Question: How much does line-width roughness raise the mean resistance of a narrow metal line?

I have a ruthenium line with a mean width of 12 nm. Its width varies slowly along the length, with a standard deviation of 1 nm. I describe the size effect by a local resistivity ρ(W) = ρ₀(1 + c/W), where W is the local width and c is a fixed length. A smooth line of the same mean width is my reference. By what factor is the mean resistance of the rough line higher, and does the size effect make the roughness penalty worse?

Answer:

To second order in the width fluctuations, the factor is

   ⟨R⟩/R_s = 1 + (s²/w²) · (w + 3c)/(w + c).

Here w is the mean width, s is the standard deviation of the width, and R_s is the resistance of the smooth line of width w. The size effect does make the penalty worse: the coefficient of s²/w² is 1 for c = 0 and rises towards 3 as c/w grows. The derivation follows.

PREMISES

1. The line has length L, a rectangular cross-section and a constant height h. Its local width is W(x) > 0.

2. The width varies slowly enough along x that the current runs along x and is spread uniformly over each cross-section, and that the resistivity at x is set by the width at x.

3. The local resistivity is ρ(W) = ρ₀(1 + c/W), with constant ρ₀ > 0 and c ≥ 0.

4. Angle brackets ⟨…⟩ denote either the average along one line or the average over an ensemble of lines. In the ensemble case, W has the same distribution at each x. In both cases ⟨W⟩ = w and ⟨(W − w)²⟩ = s².

5. The relative fluctuation ε = (W − w)/w is bounded: |ε| ≤ η with η < 1. "Second order" refers to small η.

STEP 1: FROM THE LOCAL WIDTH TO THE MEAN RESISTANCE

A slice of thickness dx has cross-section hW and carries the full current I. By Ohm's law the voltage across it is I ρ(W) dx/(hW), so the resistance per unit length is

   r(W) = ρ(W)/(hW) = (ρ₀/h)(1/W + c/W²).

The slices are in series, so their resistances add:

   R = ∫₀ᴸ r(W(x)) dx.

For a single line, the integral is L times the average of r along the line, by the definition of that average. For an ensemble, averaging and integrating can be interchanged, and the average of r is the same at each x. Both cases give

   ⟨R⟩ = L ⟨r(W)⟩.

The correlation length of the roughness does not appear in this mean. The smooth line has R_s = L r(w).

STEP 2: THE RATIO IN DIMENSIONLESS FORM

Put W = w(1 + ε) and κ = c/w. Then

   r(W) = (ρ₀/(hw)) [1/(1 + ε) + κ/(1 + ε)²],
   r(w) = (ρ₀/(hw)) (1 + κ).

The common prefactor cancels in the ratio:

   ⟨R⟩/R_s = [⟨1/(1 + ε)⟩ + κ⟨1/(1 + ε)²⟩]/(1 + κ).

Neither ρ₀ nor h is needed any further.

STEP 3: EXPANSION WITH ITS REMAINDER

Multiplying out confirms these two identities:

   1/(1 + ε) = 1 − ε + ε² − ε³/(1 + ε),
   1/(1 + ε)² = 1 − 2ε + 3ε² − ε³(4 + 3ε)/(1 + ε)².

For the second one, (1 − 2ε + 3ε²)(1 + ε)² = 1 + 4ε³ + 3ε⁴, and dividing by (1 + ε)² gives the stated form.

STEP 4: AVERAGING

By premise 4, ⟨ε⟩ = 0 and ⟨ε²⟩ = s²/w². The linear terms therefore drop out, and the quadratic terms give

   ⟨R⟩/R_s = [1 + s²/w² + κ(1 + 3s²/w²)]/(1 + κ) + Δ
           = 1 + (s²/w²)(1 + 3κ)/(1 + κ) + Δ,

where Δ collects the averaged remainders. Since |ε|³ ≤ ηε², we have ⟨|ε|³⟩ ≤ η s²/w². With 1 + ε ≥ 1 − η and |4 + 3ε| ≤ 4 + 3η this yields

   |Δ| ≤ η (s²/w²) · [1/(1 − η) + κ(4 + 3η)/(1 − η)²]/(1 + κ).

The bound carries an extra factor η compared with the quadratic term, so Δ is of higher order. Dropping Δ and inserting κ = c/w gives

   ⟨R⟩/R_s = 1 + (s²/w²)(w + 3c)/(w + c),

which is the stated result.

WHY THE COEFFICIENT RUNS FROM 1 TO 3

Write the coefficient as

   K = (w + 3c)/(w + c) = 1 + 2c/(w + c).

The fraction c/(w + c) is the share of the smooth line's resistivity that comes from the size term, because (ρ₀c/w)/[ρ₀(1 + c/w)] = c/(w + c). Thus K is a weighted mean of two coefficients:

• The size-independent part of the resistivity contributes a resistance proportional to 1/W, with coefficient 1.
• The size term contributes a resistance proportional to 1/W², with coefficient 3.

Both follow from one rule. The quadratic term of (1 + ε)⁻ⁿ is n(n + 1)ε²/2, which gives 1 for n = 1 and 3 for n = 2.

In terms of κ, dK/dκ = 2/(1 + κ)² > 0, so K rises steadily with c/w. It equals 1 at c = 0, equals 2 at c = w, and tends to 3 as c/w → ∞. If a line is made narrower at fixed s and c, the penalty s²K/w² grows for two reasons: 1/w² increases, and so does K.

The sign of the effect does not depend on the expansion. Both 1/W and 1/W² are convex for W > 0, so Jensen's inequality gives ⟨r(W)⟩ ≥ r(w). Narrow sections add more resistance than equally wide deviations in the other direction remove.

WHICH s TO INSERT

The quantity s belongs to the width, not to a single edge. If the edges lie at y₁(x) and y₂(x), then W = y₂ − y₁ and

   s² = σ₁² + σ₂² − 2 cov(y₁, y₂),

where σ₁ and σ₂ are the standard deviations of the edge positions. Two uncorrelated edges with equal deviation σₑ give s² = 2σₑ². Two edges that move together by equal amounts give s = 0, and under the premises above the penalty vanishes.

A CHECK WITH A PROFILE THAT CAN BE AVERAGED IN CLOSED FORM

Take ε = A sin θ with 0 < A < 1, where θ advances uniformly along the line through a whole number of periods. Then s²/w² = A²/2. For p > A, the substitution t = tan(θ/2) gives

   ⟨1/(p + A sin θ)⟩ = (1/π) ∫ dt/(pt² + 2At + p) = 1/√(p² − A²),

with t running from −∞ to ∞. Applying −d/dp to both sides gives

   ⟨1/(p + A sin θ)²⟩ = p/(p² − A²)^(3/2).

Setting p = 1 in both averages, the ratio from Step 2 becomes

   ⟨R⟩/R_s = [(1 − A²)^(−1/2) + κ(1 − A²)^(−3/2)]/(1 + κ).

To order A², the two powers are 1 + A²/2 and 1 + 3A²/2. The ratio is then 1 + (A²/2)(1 + 3κ)/(1 + κ), in agreement with the general result.

NUMBERS FOR YOUR LINE

Your w = 12 nm and s = 1 nm leave c to be chosen. I use an assumed value c = 10 nm, so the numbers below describe a model line and are not measured properties of ruthenium.

   s²/w² = 0.00694
   K = (w + 3c)/(w + c) = 1.91
   ⟨R⟩/R_s = 1 + K s²/w² = 1.0133

The mean resistance is therefore 1.33 % above that of the smooth line. With the same roughness but c = 0, the increase would be 0.694 %.

For a sinusoidal width profile with the same s, the amplitude is √2 s = 1.41 nm. The closed form then gives an increase of 1.35 %, compared with 1.33 % from the second-order formula.

With the size effect, the roughness penalty is larger than without it at every mean width shown, and the gap widens as the line gets narrower. The curves give the second-order increase in mean resistance against w at fixed s = 1 nm, for the assumed c = 10 nm and for c = 0.

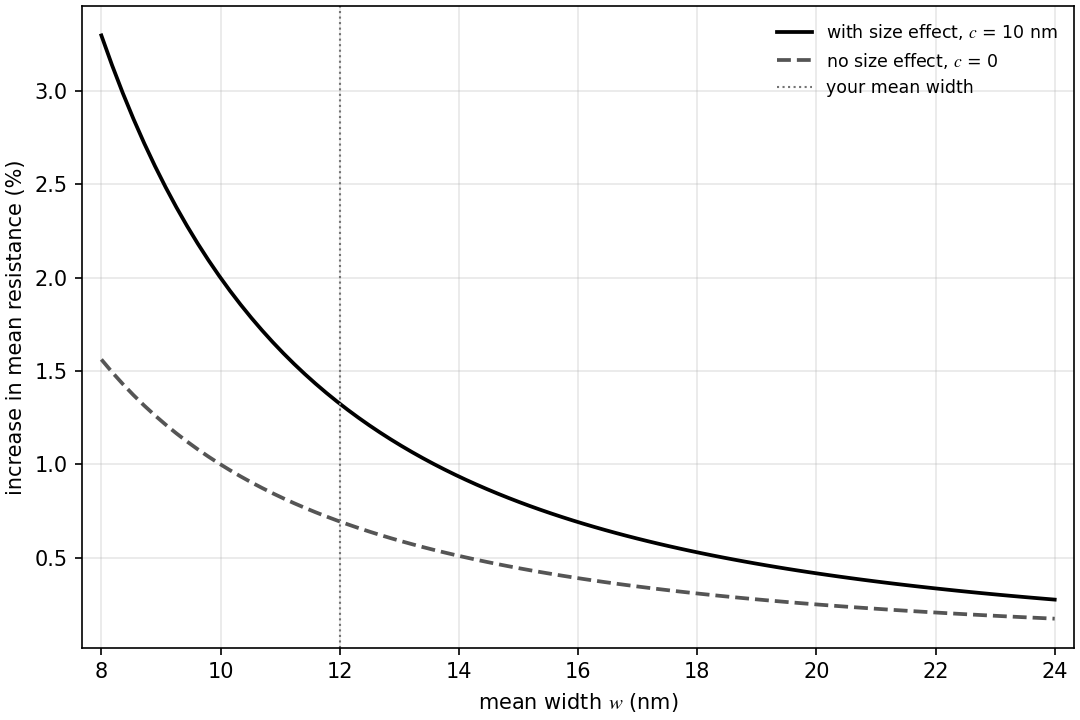

